Dear colleague,

You have n linearly independent orbitals χ₁, …, χₙ that overlap, and you want n orthonormal orbitals that differ from them as little as possible. I construct these in five problems, and in three more I apply them to a model of the p_z band of graphene.

My conventions are as follows. The inner product ⟨a|b⟩ is antilinear in its first argument, and ‖a‖² = ⟨a|a⟩. A set of orbitals is a row, χ = (χ₁, …, χₙ), so that χC is the set whose member j is Σ_i χ_i C_ij. For two sets, χ†ψ is the matrix with entries ⟨χ_i|ψ_j⟩, and the overlap matrix is S = χ†χ. A number added to a matrix means that multiple of the unit matrix. The norm of a Hermitian matrix is the largest modulus of its eigenvalues. I measure the departure of a set ψ from your orbitals by the squared distance

Δ(ψ) = Σ_i ‖ψ_i − χ_i‖² = tr[(ψ − χ)†(ψ − χ)],

in which all orbitals have equal weight. The χ_i need not be normalised in Problems 1 to 4.

Problem 1. Find all orthonormal sets of n orbitals in the span of χ.

Solution. The matrix S is Hermitian. For a nonzero column c, linear independence gives c†Sc = ‖χc‖² > 0, so its eigenvalues λ_a are positive. By the spectral theorem S = YΛY†, where Λ is the diagonal matrix of the λ_a and the columns y_a of the unitary matrix Y are the eigenvectors. For a function g, define g(S) = Y g(Λ) Y†. Taking positive roots defines S^(1/2) and its inverse X = S^(−1/2), so one diagonalisation gives you both.

Any polynomial that takes the values g(λ_a) at the eigenvalues yields the same matrix g(S). Hence X is a polynomial in S. It does not depend on the choice of eigenvectors within a degenerate eigenspace, and it commutes with every matrix that commutes with S.

Now define the Löwdin set

φ = χX = χS^(−1/2).   (1)

It is orthonormal, because φ†φ = XSX = 1. Since X is invertible, φ is a basis of the span, and every set in the span can be written ψ = φU. Then ψ†ψ = U†U, so the orthonormal sets are

ψ = χS^(−1/2)U, with U unitary.   (2)

Problem 2. Show that U = 1 gives the smallest Δ, and find the minimum.

Solution. Expanding the definition of Δ with ψ†ψ = 1 gives

Δ(ψ) = n + tr S − tr(χ†ψ + ψ†χ).

Equation (1) gives χ = φS^(1/2), and equation (2) gives U = φ†ψ. Therefore χ†ψ = S^(1/2)U, and by the cyclic property of the trace

Δ(ψ) = n + tr S − tr[S^(1/2)(U + U†)].

To see how the last term depends on U, introduce the overlap matrix of the differences ψ_i − φ_i,

G = (ψ − φ)†(ψ − φ) = 2 − U − U†.

Substituting U + U† = 2 − G, you obtain

Δ(ψ) = n + tr S − 2 tr S^(1/2) + tr[S^(1/2)G].   (3)

Evaluate the last trace in the eigenvectors of S. It equals Σ_a √λ_a y_a†Gy_a, and each y_a†Gy_a = ‖(ψ − φ)y_a‖² is non-negative. With λ_min the smallest eigenvalue of S,

tr[S^(1/2)G] ≥ √λ_min tr G = √λ_min Σ_i ‖ψ_i − φ_i‖².

The last term of (3) thus vanishes for ψ = φ and is positive for every other orthonormal set. The Löwdin set is the unique minimiser, and

Δ_min = n + tr S − 2 tr S^(1/2) = Σ_a (√λ_a − 1)².   (4)

This is the Carlson–Keller theorem. Equation (3) needs ψ†ψ = 1 and the definition U = φ†ψ, but not the unitarity of U, so the same minimum holds if you admit orthonormal sets that leave the span.

For a single orbital, the relation χ†φ = S^(1/2) gives

‖φ_i − χ_i‖² = 1 + S_ii − 2(S^(1/2))_ii.   (5)

Problem 3. Find how φ responds to a unitary recombination of the χ_i, and show that it inherits their symmetry.

Solution. Let χ′ = χV with V unitary. The new overlap matrix is V†SV, which has the same eigenvalues as S and the inverse square root V†XV. The new Löwdin set is

φ′ = χV V†XV = φV.   (6)

You may therefore recombine first and orthogonalise afterwards, or the reverse. Taking a permutation for V shows that the construction does not depend on the order in which you list the orbitals. The squared distance between any two sets is unchanged when both are multiplied by V, because it is a trace.

Next let R be a linear operation that preserves inner products and maps the span into itself, so that Rχ = χT for some matrix T. Suppose that T is unitary. Preservation of inner products means

S = (Rχ)†(Rχ) = T†ST,

and multiplication by T from the left gives TS = ST. By Problem 1, T then commutes with X, and

Rφ = χTX = χXT = φT.   (7)

The Löwdin orbitals transform with the same matrix as the original ones. This covers every symmetry that permutes the orbitals, with or without phase factors.

The premise that T is unitary is necessary. Both φ and Rφ are orthonormal sets in the span, so by Problem 1 the matrix that connects them is unitary, and it cannot equal a non-unitary T.

Problem 4. Write S = 1 + D and d = ‖D‖. Expand X and Δ_min in powers of D, and bound the truncation error of X.

Solution. The binomial series

(1 + x)^(−1/2) = Σ_j c_j x^j, c_j = (−1)^j (2j)!/[4^j (j!)²],

with j running from zero, has the coefficient ratio c_(j+1)/c_j = −(2j + 1)/(2j + 2) and hence radius of convergence 1. The matrix D has the same eigenvectors as S, so the matrix series is this scalar series applied to each eigenvalue of D. For d < 1 it converges:

S^(−1/2) = 1 − D/2 + 3D²/8 − 5D³/16 + …   (8)

If you stop after the power m, the error at an eigenvalue x of D is at most the sum of |c_j| d^j over j > m. Since the signs of the c_j alternate, the sum of |c_j| d^j over all j is (1 − d)^(−1/2). The norm of the error is therefore at most

r_m = (1 − d)^(−1/2) − (1 + |c₁|d + … + |c_m|d^m).   (9)

The bound is attained when −d is an eigenvalue of D, because all terms of the scalar series are then positive.

The condition d < 1 belongs to the series and is not needed for (1). Three normalised orbitals with all mutual overlaps equal to 2/3 have λ = 1/3, 1/3 and 7/3. Their Löwdin set exists, but d = 4/3 and the series diverges.

In (4), an eigenvalue x of D contributes 2 + x − 2√(1 + x). Expanding the root gives, again for d < 1,

Δ_min = tr(D²/4 − D³/8 + 5D⁴/64 − …).   (10)

Problem 5. Solve the case of two normalised orbitals with complex overlap z = ⟨χ₁|χ₂⟩, |z| < 1, and compare it with Gram–Schmidt orthogonalisation.

Solution. I write matrices row by row, so that S = [[1, z], [z*, 1]]. Its eigenvalues are 1 ± |z|. Define

ρ = √(1 − |z|²), σ = √(1 + |z|) + √(1 − |z|) = √(2 + 2ρ),

which are the determinant and the trace of S^(1/2). The Cayley–Hamilton theorem gives S² = 2S − ρ², and therefore (S + ρ)² = σ²S. As S + ρ is positive definite, S^(1/2) = (S + ρ)/σ. Inverting this matrix, and inserting its trace in (4), you find

X = [[1 + ρ, −z], [−z*, 1 + ρ]]/(σρ), Δ_min = 4 − 2σ.   (11)

By (5), each of the two orbitals carries half of Δ_min.

The Gram–Schmidt procedure keeps ψ₁ = χ₁ and sets ψ₂ = (χ₂ − zχ₁)/ρ. Then ⟨χ₂|ψ₂⟩ = (1 − |z|²)/ρ = ρ, and the second orbital carries the whole squared distance,

Δ_GS = 2 − 2ρ = 4 − σ² = (1 + σ/2) Δ_min.   (12)

For 0 < |z| < 1 you have √2 < σ < 2. The ratio Δ_GS/Δ_min thus lies between 1 + 1/√2 and 2, and it tends to 2 as z tends to zero.

Problem 6. Model the p_z band of graphene by one real, normalised orbital on each site of a honeycomb lattice. Take an assumed overlap s = 0.13 between nearest neighbours and zero overlap between all other pairs. Use 6 × 6 cells with periodic boundary conditions, so that n = 72. Find the spectrum of S and the smallest squared distance per orbital.

Solution. All numbers from here on belong to this model. Let e₀, e₁ and e₂ be the three bond vectors that leave a site of sublattice A, each of length b and at 120° to the others. The site A(p, q) lies at p(e₁ − e₀) + q(e₂ − e₀), and the site B(p, q) is displaced from it by e₀. The integers p and q are taken modulo 6. Then A(p, q) is bonded to B(p, q), B(p + 1, q) and B(p, q + 1). If W is the matrix with entry 1 for bonded pairs and 0 otherwise,

S = 1 + sW, D = sW.

On each sublattice form the Bloch sums

χ(k) = (1/6) Σ_(p,q) e^(iθ) χ(p, q), θ = pk₁ + qk₂,

where k₁ and k₂ each run over the six values 2πl/6, l = 0, …, 5. This recombination is unitary, so by (6) you may orthogonalise the Bloch sums and transform back. Sums with different k are orthogonal, and W separates into 36 blocks

W(k) = [[0, f], [f*, 0]], f = 1 + e^(ik₁) + e^(ik₂).

Writing w = |f|, you have

w² = 3 + 2 cos k₁ + 2 cos k₂ + 2 cos(k₁ − k₂).

Each block of S is the matrix of Problem 5 with z = sf, and its eigenvalues are 1 ± sw. The triangle inequality gives w ≤ 3, with equality at k = 0. For positive s, the matrix S is therefore positive definite when s < 1/3, and this is also the condition d = 3s < 1 for the series. With our overlap, d = 0.39, and the eigenvalues of S run from 0.61 to 1.39. Both the theorem and the series apply.

From now on ρ = √(1 − s²w²) and σ = √(2 + 2ρ) depend on k, and avg[…] denotes the mean over the 36 values of k. Each block holds two orbitals and contributes 4 − 2σ, so the minimum per orbital is

δ = Δ_min/n = 2 − avg[σ] = 0.01303.   (13)

Translations, together with inversion through the midpoint of a bond, carry any site into any other and preserve the bonds. Their permutation matrices commute with S, so (7) makes all Löwdin orbitals copies of one. By (5), each lies at the distance ‖φ_i − χ_i‖ = √δ = 0.114 from its parent orbital, and its overlap with that parent is 1 − δ/2 = 0.9935.

For comparison, apply Gram–Schmidt in each block, keeping the A sum, and transform back. By (12) the squared distance per orbital is

δ_GS = 1 − avg[ρ] = 0.02592,

which is 1.989 times δ. This set leaves the A orbitals unchanged and alters the B orbitals, so inversion no longer carries the one kind into the other.

Problem 7. Find the Löwdin orbital centred on A(0, 0) out to the fourth shell of neighbours, from the blocks and from the series through third order.

Solution. The coefficients of this orbital form one column of X, which is real and symmetric because S is. Transform the blocks (11) back to the sites, using 1 + ρ = σ²/2. The imaginary parts cancel between k and −k, and the coefficients are

on A(p, q): avg[σ cos θ/(2ρ)],
on B(p, q): −s avg[Re(f e^(−iθ))/(σρ)].   (14)

The threefold rotation about the central site and the mirrors along its bonds connect all sites within each of the following shells. By (7), one coefficient per shell suffices.

Shell 0: the centre, A(0, 0).
Shell 1: three sites at distance b, among them B(0, 0).
Shell 2: six sites at distance √3 b, among them A(1, 0).
Shell 3: three sites at distance 2b, among them B(1, 1).
Shell 4: six sites at distance √7 b, among them B(2, 0).

For the series, note that an entry of W^j counts the walks of j steps along bonds between two sites. One step reaches each site of shell 1 once. Two steps return to the centre in three ways and reach each site of shell 2 once. A site of shell 1 adjoins the centre and two sites of shell 2, so three steps reach it in 3 + 2 = 5 ways. A site of shell 3 adjoins two sites of shell 2, and a site of shell 4 adjoins one, so three steps reach them in two ways and one way respectively.

Call the coefficients on the five shells x₀, …, x₄. Inserting the counts in (8) gives, through third order in s,

x₀ ≈ 1 + 9s²/8,
x₁ ≈ −s/2 − 25s³/16,
x₂ ≈ 3s²/8,
x₃ ≈ −5s³/8,
x₄ ≈ −5s³/16.

The two routes give these values:

x₀: 1.0203 from (14), 1.0190 from the series.
x₁: −0.06875 from (14), −0.06843 from the series.
x₂: 0.00704 from (14), 0.00634 from the series.
x₃: −0.00156 from (14), −0.00137 from the series.
x₄: −8.02 × 10⁻⁴ from (14), −6.87 × 10⁻⁴ from the series.

You can read the signs from the walks. Every step changes sublattice, so even powers of W contribute on A, where c_j is positive, and odd powers contribute on B, where c_j is negative. The orbital therefore has positive coefficients on its own sublattice and negative ones on the other. All terms for a given site share one sign, so the truncated series underestimates the modulus of each coefficient.

Since −3s is an eigenvalue of D, the bound (9) is attained. The third-order matrix differs from X by r₃ = 0.00979 in norm, and this also bounds the error of each coefficient.

The same counts give the expansion of δ. Odd powers of W have zero diagonal. The diagonal entry of W² is 3, and that of W⁴ is the sum of the squared entries in a column of W², namely 3² + 6 = 15. Equation (10) becomes

δ = 3s²/4 + 75s⁴/64 + O(s⁶).

These two terms give 0.01301, against 0.01303 from (13).

Problem 8. Let the Hamiltonian matrix H in the basis χ have zero diagonal, which fixes the zero of energy, an assumed element t = −3 eV between nearest neighbours, and no other elements. Find the Hamiltonian in the Löwdin basis and its bands.

Solution. A state χc of energy E obeys the generalised eigenvalue equation Hc = ESc. Put c = Xc′, so that χc = φc′, and multiply by X from the left. Since XSX = 1,

H′c′ = Ec′, H′ = XHX.

This is an ordinary Hermitian eigenproblem with the same eigenvalues, and H′ is the Hamiltonian matrix in the basis φ. In our model H = tW commutes with S and hence with X. Therefore

H′ = tW(1 + sW)^(−1) = t(W − sW² + s²W³ − …),   (15)

where the geometric series converges because 3s < 1. In each block W(k)² = w², so the inverse of 1 + sW(k) is [1 − sW(k)]/ρ², and

H′(k) = (t/ρ²) [[−sw², f], [f*, −sw²]].   (16)

Transforming back as in Problem 7 gives the on-site energy and the hopping elements to the first two shells:

h₀ = −ts avg[w²/ρ²] = 1.28 eV,
h₁ = t avg[(Re f)/ρ²] = −3.28 eV,
h₂ = −ts avg[w² cos k₁/ρ²] = 0.450 eV.

By (15) and the walk counts, their leading terms are −3ts, t(1 + 5s²) and −ts. You can check the three values with the relation H′(1 + sW) = tW, whose diagonal and nearest-neighbour entries read h₀ + 3sh₁ = 0 and h₁ + s(h₀ + 2h₂) = t.

The eigenvalues of (16) are

E₊ = tw/(1 + sw), E₋ = −tw/(1 − sw).

They meet at zero energy where f = 0, as happens at k = (2π/3, 4π/3). Both grow in modulus with w, so for negative t the spectrum extends from 3t/(1 + 3s) = −6.47 eV to −3t/(1 − 3s) = 14.8 eV. Their sum is the trace of the block,

E₊ + E₋ = −2tsw²/ρ².

The overlap pushes both bands upwards, most strongly at k = 0, and leaves their meeting point at zero energy. The figure shows E₊ and E₋ for t = −3 eV and s = 0.13 along the line k₂ = −k₁, where w = |1 + 2 cos k₁|, together with the symmetric bands ±tw that you would have for s = 0. I draw k₁ as a continuous variable; the 6 × 6 lattice allows only the multiples of π/3.

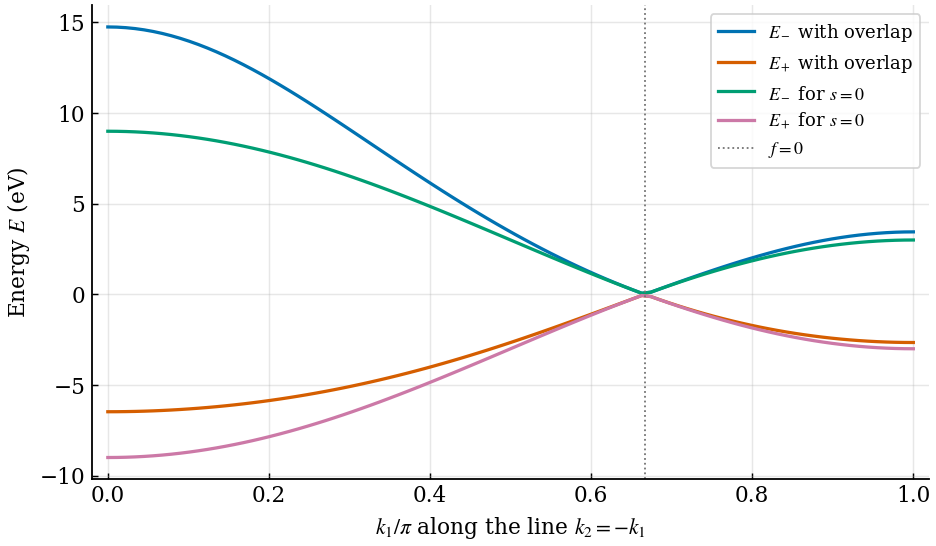

In the basis χ, this asymmetry between the two bands comes from the overlap matrix. In the closest orthonormal basis, whose orbitals keep the symmetry of the lattice and lie at the distance 0.114 from your original ones, it is carried by the elements of H′ within a sublattice, beginning with the on-site energy h₀ and the second-neighbour hopping h₂ = 0.450 eV.